# Rotated-cell mismatch of perovskites on Si(001)

**Result.** A perovskite of pseudocubic lattice constant $a$ lies on Si(001) with its in-plane axes turned by 45° from the cubic axes of Si. Its coherent in-plane strain is

$$e=\frac{a_{\rm Si}}{\sqrt2\,a}-1 .$$

It is compressive ($e<0$) for $a>a_{\rm Si}/\sqrt2$ and tensile ($e>0$) for $a<a_{\rm Si}/\sqrt2$.

## Conventions

- $\hat x,\hat y,\hat z$ point along Si [100], [010], [001]; $\hat z$ is the surface normal. In-plane vectors are columns $(x,y)^T$.
- $a_{\rm Si}$ is the edge of the conventional cubic cell of Si. Both lattice constants refer to the same temperature.
- The relaxed film has a square in-plane net of side $a$. One pseudocubic axis is along $\hat z$.
- $\theta$ is the angle from $\hat x$ to the first in-plane film axis.
- Strain is the change of a film length divided by its relaxed length. Positive means tension.
- The substrate is rigid: the film takes up the whole misfit.
- Abbreviations: $a_s=a_{\rm Si}/\sqrt2$ and $\lambda=a_s/a$. The claim is then $1+e=\lambda$.
- $R(\theta)=\begin{pmatrix}\cos\theta&-\sin\theta\\ \sin\theta&\cos\theta\end{pmatrix}$ is the rotation by $\theta$.

## Route A: deformation gradient between two nets

Method: write both nets as matrices, solve for the linear map that carries one onto the other, and split that map into rotation and stretch.

**A1. Net of the substrate.** Diamond has the face-centred cubic translations
$$\tfrac12a_{\rm Si}(n_1,n_2,n_3),\qquad n_1+n_2+n_3\ \text{even}.$$
Translations in the surface plane have $n_3=0$, so $n_1+n_2$ is even. Take
$$\mathbf s_1=\tfrac12a_{\rm Si}(1,1)^T,\qquad \mathbf s_2=\tfrac12a_{\rm Si}(-1,1)^T .$$
Put $m_1=(n_1+n_2)/2$ and $m_2=(n_2-n_1)/2$. Both are integers, and
$$m_1\mathbf s_1+m_2\mathbf s_2=\tfrac12a_{\rm Si}(n_1,n_2)^T .$$
Hence $\mathbf s_1,\mathbf s_2$ generate every in-plane translation. They are orthogonal and have length $a_{\rm Si}/\sqrt2=a_s$. As columns of a matrix,
$$S=\tfrac12a_{\rm Si}\begin{pmatrix}1&-1\\1&1\end{pmatrix}=a_s\,R(\pi/4).$$

**A2. Net of the relaxed film.** Its basis vectors are the columns of
$$P=a\,R(\theta).$$

**A3. Coherence.** Let the homogeneous deformation $F$ carry the film net onto the substrate net, one film cell to one surface cell. The image of the film basis is then some basis of the substrate net:
$$FP=SM,\qquad M\ \text{integer},\quad \det M=1 .$$
The positive sign of $\det M$ excludes a deformation that mirrors the film.

**A4. Pairings that keep the cell square.** From A1 to A3,
$$F=\lambda\,R(\pi/4)\,M\,R(\theta)^{-1},\qquad F^TF=\lambda^2R(\theta)\,M^TM\,R(\theta)^{-1}.$$
The eigenvalues of $F^TF$ are the squared principal stretches. They are equal if and only if $M^TM=c\,\mathbf 1$. Taking determinants gives $c^2=1$, and $c>0$, so $c=1$. The columns of $M$ are therefore orthogonal integer vectors of unit length. With $\det M=1$ this leaves
$$M=R(j\pi/2),\qquad j=0,1,2,3 .$$

A counterexample shows what the square condition removes. The pairing $M=\begin{pmatrix}1&1\\0&1\end{pmatrix}$ is also one-to-one, but its principal stretches are $\lambda(\sqrt5\pm1)/2$. They differ, so the film cell is sheared.

**A5. Stretch and rotation.** Plane rotations commute, so
$$F=\lambda\,R\!\left(\tfrac{\pi}{4}+\tfrac{j\pi}{2}-\theta\right).$$
The polar decomposition $F=QU$, with $Q$ a rotation and $U$ symmetric and positive, gives
$$U=\sqrt{F^TF}=\lambda\,\mathbf 1 .$$
The strain tensor $U-\mathbf 1=(\lambda-1)\mathbf 1$ is isotropic in the plane and has no shear component. Thus
$$e=\lambda-1=\frac{a_{\rm Si}}{\sqrt2\,a}-1 .$$

**A6. Role of the angle.** $\theta$ has dropped out of $U$. It enters through the rigid rotation $Q$, which stores no strain. Requiring $Q=\mathbf 1$ gives $\theta=\pi/4+j\pi/2$: the film axes lie along the $\langle110\rangle$ directions of the Si surface. ∎

## Route B: phase matching in a registry potential

Method: describe the substrate by the plane waves that its symmetry allows, and require every film cell to sit at a potential minimum. The primitive surface net is not needed.

**B1. Allowed wavevectors.** Let $V(\mathbf r)$ be the interface energy of one film cell at in-plane position $\mathbf r$. It repeats along $\hat x$ and $\hat y$ with period $a_{\rm Si}$, so its wavevectors are $(2\pi/a_{\rm Si})(h,k)$ with integers $h,k$. The face-centring translation $\tfrac12a_{\rm Si}(1,1)$ also leaves $V$ unchanged. It multiplies the Fourier coefficient $V_{hk}$ by $e^{i\pi(h+k)}$, hence
$$V_{hk}=(-1)^{h+k}V_{hk}\quad\Rightarrow\quad V_{hk}=0\ \text{for odd } h+k .$$
The shortest nonzero wavevectors left are, up to sign,
$$\mathbf K_1=\frac{2\pi}{a_{\rm Si}}(1,1),\qquad \mathbf K_2=\frac{2\pi}{a_{\rm Si}}(-1,1).$$

**B2. Model potential.** Keep these two waves and their negatives. $\mathbf K_1$ and $\mathbf K_2$ are linearly independent, so a shift of origin absorbs both phases:
$$V(\mathbf r)=-V_1\cos(\mathbf K_1\!\cdot\mathbf r)-V_2\cos(\mathbf K_2\!\cdot\mathbf r),\qquad V_1,V_2>0 .$$

**B3. Film positions.** Let the film be stretched by the same factor $1+e$ along both axes:
$$\mathbf r_{mn}=\mathbf t+(1+e)a\,(m\mathbf u_1+n\mathbf u_2),$$
$$\mathbf u_1=(\cos\theta,\sin\theta),\qquad \mathbf u_2=(-\sin\theta,\cos\theta).$$
Here $\mathbf t$ is a rigid shift and $m,n$ are integers.

**B4. Lower bound.** No cosine exceeds 1, so the mean registry energy per cell obeys
$$w\ge-(V_1+V_2).$$
Equality holds if and only if $\mathbf K_j\cdot\mathbf r_{mn}$ is a multiple of $2\pi$ for both $j$ and every cell. This equality is the definition of coherence in route B.

**B5. Phase conditions.** Cell $(0,0)$ fixes $\mathbf t$. Subtracting its phase from those of cells $(1,0)$ and $(0,1)$ leaves conditions on $e$ and $\theta$. With $\varphi=\theta-\pi/4$,
$$\mathbf K_1\!\cdot\mathbf u_1=\mathbf K_2\!\cdot\mathbf u_2=\frac{2\pi\sqrt2}{a_{\rm Si}}\cos\varphi,\qquad
\mathbf K_2\!\cdot\mathbf u_1=-\mathbf K_1\!\cdot\mathbf u_2=\frac{2\pi\sqrt2}{a_{\rm Si}}\sin\varphi .$$
Since $\sqrt2\,a/a_{\rm Si}=1/\lambda$, the conditions are
$$\frac{1+e}{\lambda}\cos\varphi=p,\qquad \frac{1+e}{\lambda}\sin\varphi=q,\qquad p,q\ \text{integers}.$$
All other cells follow, because their phases are integer combinations of these. Squaring and adding gives the coherent strains
$$1+e_\nu=\sqrt\nu\,\lambda,\qquad \nu=p^2+q^2=1,2,4,5,\dots$$

**B6. Reading the list.**

- $\nu=1$: $\varphi$ is a multiple of $\pi/2$, so $\theta=\pi/4$ up to the fourfold symmetry of the film net. This is the rotated cell, with $1+e_1=\lambda$.
- $\nu=2$: $\varphi$ is an odd multiple of $\pi/4$, so the film axes lie along $\hat x$ and $\hat y$. This is the unrotated cell, with $1+e_2=\sqrt2\,\lambda=a_{\rm Si}/a$.

**B7. Selection.** All members of the list have the same registry energy $-(V_1+V_2)$. Let the elastic energy per film cell be $\tfrac12\kappa e^2$ with $\kappa>0$. The member with the smallest $|e_\nu|$ then has the lowest total energy.

- For $\lambda\ge1$: $0\le\lambda-1<\sqrt2\lambda-1$, so $\nu=1$ beats $\nu=2$.
- For $1/\sqrt2<\lambda<1$: $\nu=1$ wins if $1-\lambda<\sqrt2\lambda-1$, that is, if $\lambda>2/(1+\sqrt2)$.
- For $\lambda\le1/\sqrt2$: both strains are compressive or zero, and $\nu=2$ is closer to zero.
- Whenever $\lambda>2/(1+\sqrt2)$, the strains with $\nu\ge2$ are positive and grow with $\nu$. It is then enough to beat $\nu=2$.

So the rotated cell is selected if and only if
$$a<\frac{1+\sqrt2}{2\sqrt2}\,a_{\rm Si},$$
and in that range
$$e=e_1=\frac{a_{\rm Si}}{\sqrt2\,a}-1 .\qquad∎$$

**B8. Registry away from coherence.** Take the rotated film at a trial strain $\varepsilon$, in a block of $N\times N$ cells with $N$ odd, centred on a minimum. Each step along a film axis adds the phase $2\pi+\delta$ to one of the two waves, where
$$\delta=2\pi\left(\frac{1+\varepsilon}{\lambda}-1\right)=\frac{2\pi(\varepsilon-e)}{\lambda}.$$
Summing the cosines over the block gives
$$w=-(V_1+V_2)\,C_N,\qquad C_N=\frac{\sin(N\delta/2)}{N\sin(\delta/2)} .$$
At $\varepsilon=e$ the limit is $C_N=1$, the bound of B4. The adjacent zeros of $C_N$ lie at $|\varepsilon-e|=\lambda/N$, so the registry peak in strain narrows as $1/N$.

## Sign, reference length and sensitivity

**Sign.** At fixed $a_{\rm Si}$,
$$\frac{de}{da}=-\frac{a_{\rm Si}}{\sqrt2\,a^2}<0 .$$
$e$ falls strictly with $a$ and vanishes at $a=a_s$. A film with the larger relaxed cell is compressed; one with the smaller cell is stretched.

**Reference length.** The misfit referred to the substrate is $f=(a-a_s)/a_s$. Since $1+f=1/\lambda$,
$$(1+e)(1+f)=1,\qquad f=-\frac{e}{1+e},\qquad e+f=\frac{e^2}{1+e}.$$
$f$ has the opposite sign to $e$, and the magnitudes differ at second order.

**Beat length.** In a relaxed film, $\varepsilon=0$ and $\delta=2\pi f$. The phase slips by one full turn after
$$n_b=\frac1{|f|}=\frac{a_s}{|a-a_s|}\ \text{film cells},\qquad D=n_b\,a=\frac{a\,a_s}{|a-a_s|}.$$

**Sensitivity.** $e$ is linear in $a_{\rm Si}$. A change $\Delta a_{\rm Si}$ shifts $e$ by $\Delta a_{\rm Si}/(\sqrt2\,a)$.

## SrTiO₃ on Si(001)

Inputs: $a=$ 3.905 Å for SrTiO₃ at room temperature (compiled value, Zhang 2017), and an assumed $a_{\rm Si}=$ 5.43 Å at the same temperature. The numbers below are those of this model.

- Side of the Si surface cell: $a_s=$ 3.840 Å.
- Rotated cell: $e=$ −1.68 %, a compression.
- Misfit referred to Si: $f=$ 1.70 %.
- Change of film-cell area: $(1+e)^2-1=$ −3.32 %.
- Unrotated cell: $e_2=$ 39.1 %. Its magnitude is larger than that of the rotated cell.
- Sheared pairing of A4: principal strains 59.1 % and −39.2 %.
- Selection limit of B7: $a<$ 4.63 Å, which SrTiO₃ satisfies.
- Relaxed film: one phase slip per 58.7 film cells, or $D=$ 22.9 nm.
- Relaxed block with $N=$ 21: $C_N=$ 0.803, against 1 for the coherent block.

The assumed $a_{\rm Si}$ matters as follows. A change of 0.01 Å shifts $e$ by 0.181 percentage points. The strain stays compressive for every $a_{\rm Si}$ below $\sqrt2\,a=$ 5.52 Å.

The plot below shows the coherent strains of the rotated and unrotated cells against the relaxed film lattice constant $a$, with $a_{\rm Si}$ fixed at 5.43 Å. The rotated cell passes from tension to compression at $a=a_s=$ 3.840 Å. At the selection limit of B7, $a=$ 4.63 Å, the two strains are equal in magnitude and opposite in sign; beyond it the unrotated cell has the smaller strain.

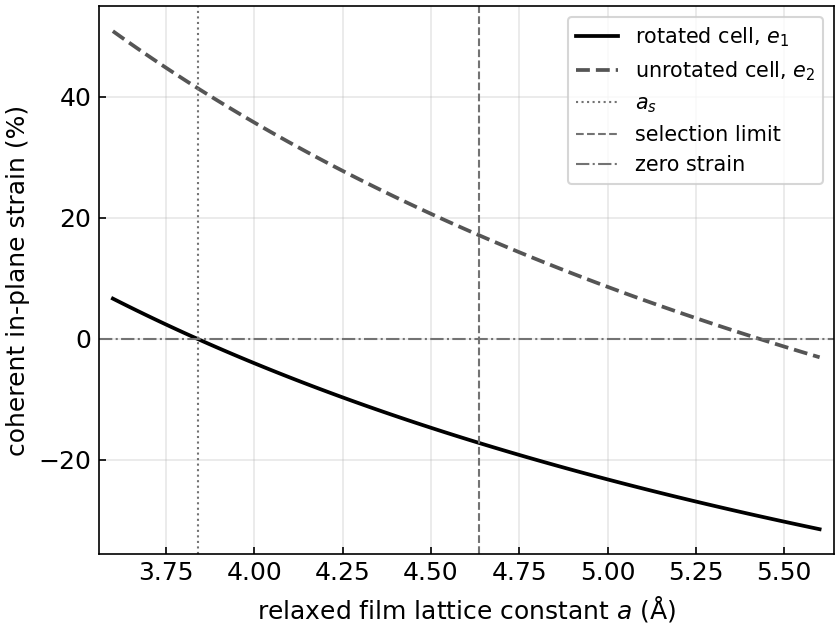

Two model perovskites with assumed lattice constants show both signs:

| Film | $a$ (Å) | $e$ (%) | State |
|---|---|---|---|
| model film 1 | 3.75 | 2.39 | tension |
| SrTiO₃ | 3.905 | −1.68 | compression |
| model film 2 | 4.00 | −4.01 | compression |

## What each route assumes

**Both routes**

- The Si surface has the in-plane translations of the bulk crystal.
- The substrate is rigid, and the film deformation is homogeneous.
- The relaxed film net is square, with side $a$.
- Both lattice constants are taken at one temperature.

**Route A**

- One film cell is paired with one surface cell ($\det M=1$).
- The strained film cell stays square. This removes the sheared pairings.
- No interface energy and no elastic constant enters. The result is pure geometry.
- The isotropic stretch $U=\lambda\mathbf 1$ follows from the square condition. The angle follows from $Q=\mathbf 1$.

**Route B**

- The registry potential contains the shortest allowed waves alone, both with nonzero amplitude.
- The film stretches equally along its two axes. This is put in at B3.
- Coherence means that the registry energy reaches its lower bound.
- The elastic energy is $\tfrac12\kappa e^2$ with one $\kappa>0$ for all members of the list. This premise selects $\nu=1$; the values $V_1,V_2,\kappa$ do not enter $e$.

**Where the routes meet.** Relax the one-to-one premise of route A to $\det M=\nu$, so that one film cell covers $\nu$ surface cells. The square condition $M^TM=c\,\mathbf 1$ now gives $c=\nu$, and
$$M=\begin{pmatrix}p&-q\\q&p\end{pmatrix},\qquad \nu=p^2+q^2,\qquad U=\sqrt\nu\,\lambda\,\mathbf 1 .$$
This is the list of B5. Route A picks $\nu=1$ by counting cells; route B picks it by elastic energy within the range of B7.